\section*{Relativistic paraxial equation of a round magnetic lens}

\subsection*{Premises and conventions}

SI units are used. The electron has mass $m$ and charge $-e$, with $e>0$. The optical axis is the $z$ axis, $(x,y,z)$ and $(r,\varphi,z)$ are Cartesian and cylindrical laboratory coordinates, and a prime means $d/dz$. Angles are positive in the right-handed sense about $+z$.

\begin{enumerate}
\item[P1.] The electron obeys the Dirac equation in a prescribed static magnetic field. There is no electric field in the lens, and radiation and the interaction between electrons are left out. The energy is $E=mc^2+eU$, where $U>0$ is the accelerating voltage, and the momentum $p>0$ is defined by $c^2p^2=E^2-m^2c^4$. A static field does not mix energies, so a pulse is treated one energy at a time.

\item[P2.] The field is rotationally symmetric about the axis, and the region occupied by the beam contains no currents or magnetic material. The $z$ component on the axis, $B(z)$, has a fixed shape and is proportional to the coil current $I$.

\item[P3.] The beam is paraxial. Let $B$ vary on a length $\ell$, with $e|B|\ell/p$ at most of order one, and let $\epsilon\ll1$. The ratios $r/\ell$ and $p_\perp/p$, where $p_\perp$ is the transverse momentum, are at most of order $\epsilon$, and $\hbar/p\ell$ is at most of order $\epsilon^2$. The wave is a forward carrier $e^{ipz/\hbar}$ times an envelope, on which each factor $\hbar\,\partial_z$ counts as $\epsilon^2p$. The wave equation is kept through order $\epsilon^2p^2$.
\end{enumerate}

\subsection*{Statement}

Define the relativistically corrected voltage $U^*$ and the rotation rate $k$ by
\begin{equation}\label{defs}
U^*=U\left(1+\frac{eU}{2mc^2}\right),\qquad
k(z)=\frac{eB(z)}{2p}=\sqrt{\frac{e}{8mU^*}}\,B(z).
\end{equation}

\textbf{Rotation.} Between an object plane $z_0$ and a plane $z$ the beam turns through the angle
\begin{equation}\label{rot}
\theta(z)=\sqrt{\frac{e}{8mU^*}}\int_{z_0}^{z}B(s)\,ds .
\end{equation}
The rotating frame has the transverse coordinates $\boldsymbol\rho=(X,Y)$ given by $x+iy=e^{i\theta}(X+iY)$.

\textbf{Ray equation.} In this frame the centroid of a wave, and likewise a classical ray, obeys
\begin{equation}\label{ray}
\boldsymbol\rho''+\frac{eB(z)^2}{8mU^*}\,\boldsymbol\rho=0 .
\end{equation}
For a ray that stays in a meridional plane of the rotating frame, the signed distance $r$ from the axis obeys the same equation.

\textbf{Propagator.} Let $g$ and $h$ be the scalar solutions of \eqref{ray} with $g=1$, $g'=0$ and $h=0$, $h'=1$ at $z_0$, and let $\lambda=2\pi\hbar/p$. Where $h\neq0$, the envelope in the rotating frame is carried from $z_0$ to $z$ by the kernel
\begin{equation}\label{prop}
K(\boldsymbol\rho,\boldsymbol\rho_0)=\frac{e^{ipS/\hbar}}{i\lambda h},\qquad
S=\frac{g\rho_0^2-2\boldsymbol\rho\cdot\boldsymbol\rho_0+h'\rho^2}{2h}.
\end{equation}

\textbf{Thin lens.} If the field region is short compared with $f_0$, then the focal length $f$ reduces to $f_0$, where
\begin{equation}\label{thin}
\frac1{f_0}=\frac{e}{8mU^*}\int_{-\infty}^{\infty}B(z)^2\,dz .
\end{equation}
To first order in small changes of voltage and current,
\begin{equation}\label{chrom}
\frac{\delta f_0}{f_0}=\frac{1+eU/mc^2}{1+eU/2mc^2}\,\frac{\delta U}{U}-2\,\frac{\delta I}{I}.
\end{equation}

\subsection*{Proof}

\textbf{1. Two-component reduction.} Let $\boldsymbol\pi=-i\hbar\nabla+e\mathbf A$ be the kinetic momentum, with $\mathbf B=\nabla\times\mathbf A$, and let $\boldsymbol\sigma$ be the Pauli matrices. In the standard representation the stationary Dirac equation couples an upper spinor $\Phi$ to a lower spinor $\chi$:
\begin{equation}\label{dirac}
(E-mc^2)\Phi=c\,\boldsymbol\sigma\cdot\boldsymbol\pi\,\chi,\qquad
(E+mc^2)\chi=c\,\boldsymbol\sigma\cdot\boldsymbol\pi\,\Phi .
\end{equation}
By P1 the factor $E+mc^2$ is a positive constant, so it commutes with $\boldsymbol\pi$. Solving the second equation for $\chi$ and inserting it in the first gives $(\boldsymbol\sigma\cdot\boldsymbol\pi)^2\Phi=p^2\Phi$. The Pauli algebra gives $(\boldsymbol\sigma\cdot\boldsymbol\pi)^2=\boldsymbol\pi^2+i\boldsymbol\sigma\cdot(\boldsymbol\pi\times\boldsymbol\pi)$, and the commutators of the components give $\boldsymbol\pi\times\boldsymbol\pi=-i\hbar e\mathbf B$. Hence
\begin{equation}\label{pauli}
\left(\boldsymbol\pi^2+e\hbar\,\boldsymbol\sigma\cdot\mathbf B\right)\Phi=p^2\Phi .
\end{equation}
Without the spin term this is the stationary Klein--Gordon equation. The energy enters through the constant
\begin{equation}\label{mom}
p^2=\frac{(mc^2+eU)^2-m^2c^4}{c^2}=2meU+\frac{e^2U^2}{c^2}=2meU^* .
\end{equation}
It follows that $(e/2p)^2=e/8mU^*$, which proves that the two forms of $k$ in \eqref{defs} agree.

\textbf{2. The field near the axis.} By P2 and Amp\`ere's law on a circle about the axis, $B_\varphi=0$. The field then derives from an azimuthal potential $A_\varphi(r,z)$, which has zero divergence, through $B_r=-\partial_zA_\varphi$ and $B_z=r^{-1}\partial_r(rA_\varphi)$. The condition $\nabla\times\mathbf B=0$ becomes
\begin{equation}\label{curl}
\partial_r\!\left[\frac1r\,\partial_r(rA_\varphi)\right]+\partial_z^2A_\varphi=0 .
\end{equation}
A potential regular on the axis has the expansion $A_\varphi=c_1(z)r+c_3(z)r^3+\dots$. The value of $B_z$ on the axis fixes $c_1=B/2$, and the terms linear in $r$ in \eqref{curl} give $8c_3+c_1''=0$. Therefore
\begin{equation}\label{field}
\begin{aligned}
A_\varphi&=\tfrac12rB-\tfrac1{16}r^3B''+\dots,\\
B_r&=-\tfrac12rB'+\dots,\qquad B_z=B-\tfrac14r^2B''+\dots
\end{aligned}
\end{equation}

\textbf{3. The paraxial wave equation.} Put $\hat{\mathbf p}_\perp=-i\hbar(\partial_x,\partial_y)$ and $L_z=-i\hbar\,\partial_\varphi$. Since $\mathbf A$ is azimuthal and has zero divergence,
\begin{equation}\label{pisq}
\boldsymbol\pi^2=-\hbar^2\partial_z^2+\hat{\mathbf p}_\perp^2+\frac{2eA_\varphi}{r}L_z+e^2A_\varphi^2 .
\end{equation}
The leading term of $A_\varphi$ turns the last two terms into $eBL_z+e^2B^2r^2/4$. By P3, $L_z$ is at most of order $\epsilon^2p\ell$, so both are of order $\epsilon^2p^2$ and are kept. The $r^3$ term of $A_\varphi$ brings a further factor of order $(r/\ell)^2$ and is dropped. In the spin term, $e\hbar B\sigma_z$ is of order $\epsilon^2p^2$ and is kept. The radial field contributes at order $\epsilon^3p^2$ and the $r^2$ term of $B_z$ at order $\epsilon^4p^2$, so both are dropped.

Now write $\Phi=e^{ipz/\hbar}u$. Then
\begin{equation}
-\hbar^2\partial_z^2\Phi=e^{ipz/\hbar}\left(p^2u-2i\hbar p\,\partial_zu-\hbar^2\partial_z^2u\right).
\end{equation}
The first term cancels the right side of \eqref{pauli}, and the last is of order $\epsilon^4p^2$ and is dropped. Dividing what remains by $2p$ and using $eB=2pk$ gives
\begin{equation}\label{parax}
i\hbar\,\partial_zu=\left[\frac{\hat{\mathbf p}_\perp^2}{2p}+\frac{pk^2r^2}{2}+k\,(L_z+\hbar\sigma_z)\right]u .
\end{equation}
To leading order \eqref{dirac} gives $\chi=cp\,\sigma_z\Phi/(E+mc^2)$, so the axial Dirac current $c(\Phi^\dagger\sigma_z\chi+\chi^\dagger\sigma_z\Phi)$ equals $2c^2p\,u^\dagger u/(E+mc^2)$. Thus $u^\dagger u$ measures the intensity in a transverse plane. The operator in \eqref{parax} is Hermitian, so the integral of $u^\dagger u$ over the plane does not depend on $z$; it is normalised to one.

\textbf{4. The rotating frame.} Introduce a spinor $w$ by
\begin{equation}\label{frame}
u(r,\varphi,z)=e^{-i\theta(z)\sigma_z}\,w\bigl(r,\varphi-\theta(z),z\bigr),\qquad \theta(z_0)=0 .
\end{equation}
The azimuth $\varphi-\theta$ is that of $\boldsymbol\rho$, and $\rho=r$. The chain rule gives
\begin{equation}
i\hbar\,\partial_zu=\theta'\,(L_z+\hbar\sigma_z)\,u+e^{-i\theta\sigma_z}\,i\hbar\,\partial_zw ,
\end{equation}
where the last derivative is taken at fixed $\boldsymbol\rho$. The choice $\theta'=k$ cancels the last term of \eqref{parax}, and its integral is \eqref{rot}. The operators $\hat{\mathbf p}_\perp^2$ and $r^2$ are unchanged by a rotation and commute with $\sigma_z$. With $\mathbf P=-i\hbar(\partial_X,\partial_Y)$ there remains
\begin{equation}\label{osc}
i\hbar\,\partial_zw=Hw,\qquad H=\frac{\mathbf P^2}{2p}+\frac{pk(z)^2\rho^2}{2}.
\end{equation}
This is the Schr\"odinger equation of a two-dimensional oscillator, with $z$ as time, $p$ as mass and $k(z)$ as frequency. It contains no spin matrix, and $u^\dagger u=w^\dagger w$, so the Dirac and Klein--Gordon equations give the same focusing under P3. A spin rotation through an angle $\alpha$ about the axis is $e^{-i\alpha\sigma_z/2}$, so by \eqref{frame} the spin turns through $2\theta$ while the frame turns through $\theta$.

\textbf{5. The ray equation.} For an operator $O$ that does not depend on $z$, \eqref{osc} implies $\langle O\rangle'=(i/\hbar)\langle[H,O]\rangle$. The canonical commutators give
\begin{equation}
\langle\boldsymbol\rho\rangle'=\frac{\langle\mathbf P\rangle}{p},\qquad
\langle\mathbf P\rangle'=-pk^2\langle\boldsymbol\rho\rangle .
\end{equation}
Eliminating $\langle\mathbf P\rangle$ yields $\langle\boldsymbol\rho\rangle''+k^2\langle\boldsymbol\rho\rangle=0$, which is \eqref{ray} for the centroid.

For a classical ray, the Lorentz force leaves the magnitude $p$ of the momentum constant and changes the unit tangent $\mathbf t$ at the rate $-(e/p)\,\mathbf t\times\mathbf B$ per unit path length. To first order in the transverse quantities the path length is $z$ and $\mathbf t=(x',y',1)$. With the field \eqref{field},
\begin{equation}
x''=-2ky'-k'y,\qquad y''=2kx'+k'x .
\end{equation}
The complex coordinate $\zeta=x+iy$ therefore obeys $\zeta''-2ik\zeta'-ik'\zeta=0$. Substituting $\zeta=e^{i\theta}Z$, with $Z=X+iY$ and $\theta'=k$, gives
\begin{equation}
\zeta''-2ik\zeta'-ik'\zeta=e^{i\theta}\left(Z''+k^2Z\right)=0 ,
\end{equation}
which is again \eqref{ray}.

By \eqref{ray} the quantity $\Lambda=XY'-YX'$ is constant. Differentiating $r^2=X^2+Y^2$ twice and using $X'^2+Y'^2=r'^2+\Lambda^2/r^2$ gives
\begin{equation}
r''+k^2r=\frac{\Lambda^2}{r^3}.
\end{equation}
A ray with $\Lambda=0$ stays in one meridional plane of the rotating frame, and its signed distance from the axis obeys $r''+k^2r=0$. Rays that start on the axis, and rays that arrive parallel to it from field-free space, are of this kind.

\textbf{6. The propagator.} The Wronskian of two solutions of \eqref{ray} is constant, so the initial values give
\begin{equation}\label{wron}
gh'-g'h=1 .
\end{equation}
Insert $N(z)e^{ipS/\hbar}$ in \eqref{osc}. The equation is satisfied if
\begin{equation}\label{hj}
\partial_zS+\tfrac12|\nabla S|^2+\tfrac12k^2\rho^2=0,\qquad
\frac{N'}{N}=-\tfrac12\nabla^2S ,
\end{equation}
where $\nabla$ now acts on $\boldsymbol\rho$. For the function $S$ in \eqref{prop}, $\nabla S=(h'\boldsymbol\rho-\boldsymbol\rho_0)/h$. In the first condition the coefficient of $\rho^2$ is $(h''+k^2h)/2h$, which vanishes by \eqref{ray}. The coefficient of $\rho_0^2$ is $(g'h-gh'+1)/2h^2$, which vanishes by \eqref{wron}. The two terms in $\boldsymbol\rho\cdot\boldsymbol\rho_0$, with coefficients $h'/h^2$ and $-h'/h^2$, cancel. The second condition reads $N'/N=-h'/h$ and is met by $N=1/i\lambda h$.

Near a zero of $h$, \eqref{wron} ensures $g\neq0$ and allows the square to be completed:
\begin{equation}
S=\frac{g}{2h}\left|\boldsymbol\rho_0-\frac{\boldsymbol\rho}{g}\right|^2+\frac{g'\rho^2}{2g}.
\end{equation}
The Fresnel integral of $\exp(i\pi g|\mathbf s|^2/\lambda h)$ over the plane of $\mathbf s$ is $i\lambda h/g$. As $h\to0$ from either side, therefore,
\begin{equation}\label{image}
K\to\frac1g\exp\!\left(\frac{ipg'\rho^2}{2\hbar g}\right)\delta^{(2)}\!\left(\boldsymbol\rho_0-\frac{\boldsymbol\rho}{g}\right).
\end{equation}
At $z_0$, where $g=1$ and $g'=0$, this is the identity kernel, and at each later zero of $h$ the two sides join continuously. Hence $K$ is the propagator. By \eqref{image}, a later plane with $h=0$ holds an image of the object intensity, with signed magnification $g$ in the rotating frame. In the laboratory that image is turned through $\theta$, in addition to the inversion that occurs when $g<0$.

\textbf{7. Focal length and diffraction plane.} Let the field be confined to an interval $z_1\le z\le z_2$ of length $D$, with $z_0\le z_1$. The ray $g$ enters parallel to the axis at unit height, and the focal length is defined by its exit slope, $g'(z_2)=-1/f$. Integrating \eqref{ray} once and twice gives
\begin{equation}\label{integ}
\frac1f=\int_{z_1}^{z_2}k^2g\,dz,\qquad
g(z)=1-\int_{z_1}^{z}(z-s)\,k(s)^2g(s)\,ds .
\end{equation}
Put $q=D/f_0$, where $1/f_0=\int k^2dz$ is the expression \eqref{thin}, and suppose $q<1$. As long as $g$ is positive, the second relation gives $g\le1$, and inserting this bound in the integral gives $g\ge1-q$. So $g$ cannot reach zero within the field, and $1-q\le g\le1$ holds throughout it. The first relation then gives
\begin{equation}
f_0\le f\le\frac{f_0}{1-q}.
\end{equation}
Thus $f/f_0\to1$ as $q\to0$, which proves \eqref{thin}. The focal length is positive for either sign of the current, whereas $\theta$ changes sign with it.

In the back focal plane $g=0$, so the term in $\rho_0^2$ disappears from $S$. Apart from a constant and a phase factor, $K$ then performs a Fourier transform, which maps the transverse momentum $\mathbf P$ in the object plane to the point $\boldsymbol\rho=h\mathbf P/p$. If this plane lies beyond the field, $g'=-1/f$, and \eqref{wron} gives $h=f$ for any position $z_0\le z_1$ of the object. A specimen with period $d$ transfers the transverse momentum $2\pi\hbar/d$ in first order. For incidence along the axis the reflection therefore lies at the radius
\begin{equation}\label{ring}
\rho_d=\frac{f\lambda}{d}.
\end{equation}

\textbf{8. Changes of voltage and current.} By P2 and \eqref{defs}, $k^2$ is $I^2/U^*$ times a fixed function of $z$. Hence $f_0\propto U^*/I^2$ and $\delta f_0/f_0=\delta U^*/U^*-2\,\delta I/I$. With $\gamma=1+eU/mc^2$, the definition of $U^*$ gives $dU^*/dU=\gamma$ and $U^*/U=(\gamma+1)/2$, so that
\begin{equation}\label{dU}
\frac{\delta U^*}{U^*}=\frac{1+eU/mc^2}{1+eU/2mc^2}\,\frac{\delta U}{U}=\frac{2\gamma}{\gamma+1}\,\frac{\delta U}{U}.
\end{equation}
This proves \eqref{chrom}. The coefficient of $\delta U/U$ rises from $1$ for $eU\ll mc^2$ to $2$ for $eU\gg mc^2$.

For a lens of any thickness, $f$ is a function of $I^2/U^*$, and $\theta$ is proportional to $I/\sqrt{U^*}$. Consequently
\begin{equation}\label{thick}
\frac{\delta f}{f}=\eta\,\frac{\delta f_0}{f_0},\qquad
\eta=-\frac{d\ln|f|}{d\ln(I^2/U^*)},\qquad
\frac{\delta\theta}{\theta}=-\frac12\,\frac{\delta f_0}{f_0}.
\end{equation}
A current change $\delta I/I=[\gamma/(\gamma+1)]\,\delta U/U$ thus keeps both the focal length and the rotation fixed to first order.

\subsection*{Illustration: a solenoid for ultrafast electron diffraction}

Take pulses of kinetic energy $eU=$ 3 MeV under P1--P3. Then $\gamma=$ 6.871, $eU^*=$ 11.81 MeV, $pc=$ 3.474 MeV and $\lambda=$ 0.357 pm. At given voltage and field, the relativistic correction multiplies $f_0$ by $U^*/U=$ 3.94.

The solenoid is a model with the assumed profile
\begin{equation}
B(z)=\frac{B_0}{1+z^2/a^2},
\end{equation}
an assumed peak field $B_0=$ 0.1 T and an assumed half-width $a=$ 3 cm. The results below belong to this model. Its entrance and exit values are understood as limits $z\to-\infty$ and $z\to+\infty$. The dimensionless strength is $\kappa=eB_0a/2p=$ 0.129. Since $\int B\,dz=\pi B_0a$ and $\int B^2dz=\pi B_0^2a/2$, equations \eqref{rot} and \eqref{thin} give
\begin{equation}
\theta=\pi\kappa,\qquad f_0=\frac{2a}{\pi\kappa^2}.
\end{equation}
The total rotation is 0.407 rad, or 23.3 degrees, and $f_0=$ 1.140 m.

For this profile \eqref{ray} can be solved without the thin-lens limit. Put $z=-a\cot\tau$ with $0<\tau<\pi$, and $\omega=\sqrt{1+\kappa^2}$. Then $k=(\kappa/a)\sin^2\tau$ and $d/dz=a^{-1}\sin^2\tau\,d/d\tau$. Consider
\begin{equation}
g=\frac{\sin\omega\tau}{\omega\sin\tau},\qquad
g'=\frac{\omega\cos\omega\tau\,\sin\tau-\sin\omega\tau\,\cos\tau}{\omega a}.
\end{equation}
One more derivative gives $g''=-(\omega^2-1)a^{-2}\sin^4\tau\,g=-k^2g$, and $g\to1$, $g'\to0$ as $\tau\to0$. This is therefore the ray that enters parallel to the axis. Its slope as $\tau\to\pi$ gives $f$, and \eqref{thick} with $\kappa^2\propto I^2/U^*$ gives $\eta$:
\begin{equation}
f=-\frac{\omega a}{\sin\pi\omega},\qquad
\eta=\frac{\kappa^2}{2\omega}\left(\pi\cot\pi\omega-\frac1\omega\right).
\end{equation}
The values are $f=$ 1.154 m, which exceeds $f_0$ by 1.3\,\%, and $\eta=$ 0.987.

The full focal length $f$ follows the thin-lens value $f_0$ for a weak lens and lies increasingly above it as the lens grows stronger, as the figure shows for this profile, with both lengths in units of $a$ and plotted against $\kappa$. While $f_0$ keeps falling as $\kappa^{-2}$, $f$ passes through a minimum near $\kappa=1$, where $\eta=0$, and then rises again. The solenoid of the example, marked at $\kappa=$ 0.129, lies in the range where the two curves nearly coincide.

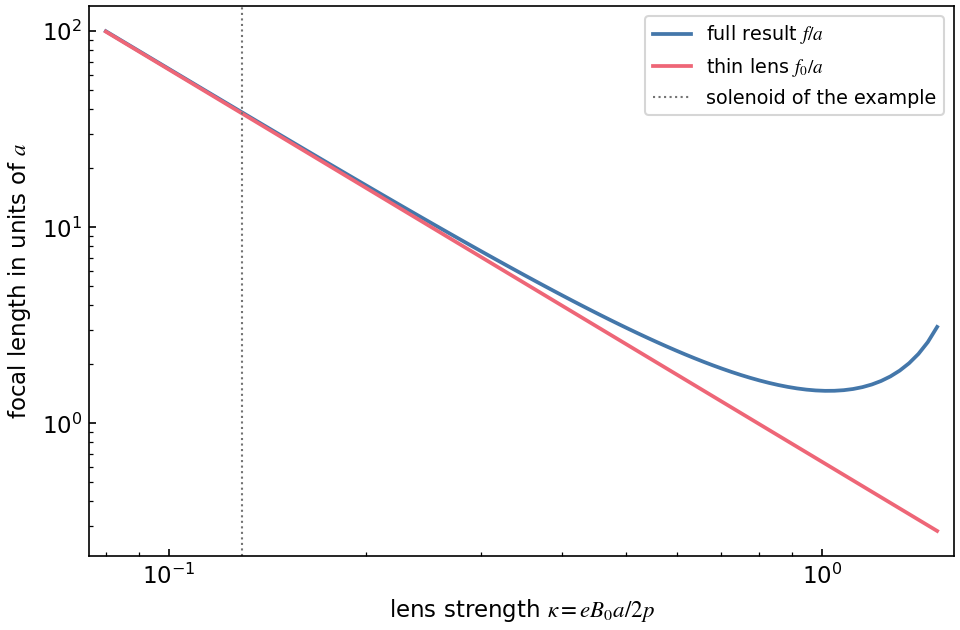

Now treat the solenoid as a thin lens of focal length $f_0$, with specimen and detector outside its field. By \eqref{ring}, an assumed lattice spacing $d=$ 0.2 nm gives a reflection at the radius 2.03 mm. The voltage coefficient in \eqref{chrom} is 1.746. An assumed energy offset $\delta U/U=$ 0.1\,\% therefore changes the focal length by 1.99 mm and, by \eqref{thick}, the rotation by −0.355 mrad. An assumed current offset $\delta I/I=$ 0.01\,\% changes the focal length by −0.228 mm.

A ray that enters parallel to the axis at the height $r_0$ and is focused at $f_0+\delta f_0$ crosses the nominal focal plane at the height $r_0[1-f_0/(f_0+\delta f_0)]$, which is $r_0\,\delta f_0/f_0$ to first order. For an assumed beam radius $r_0=$ 0.2 mm, the energy offset above displaces the edge ray of the undiffracted beam by 349 nm on the detector. A current increase of 0.0873\,\% cancels this displacement and the change of rotation to first order.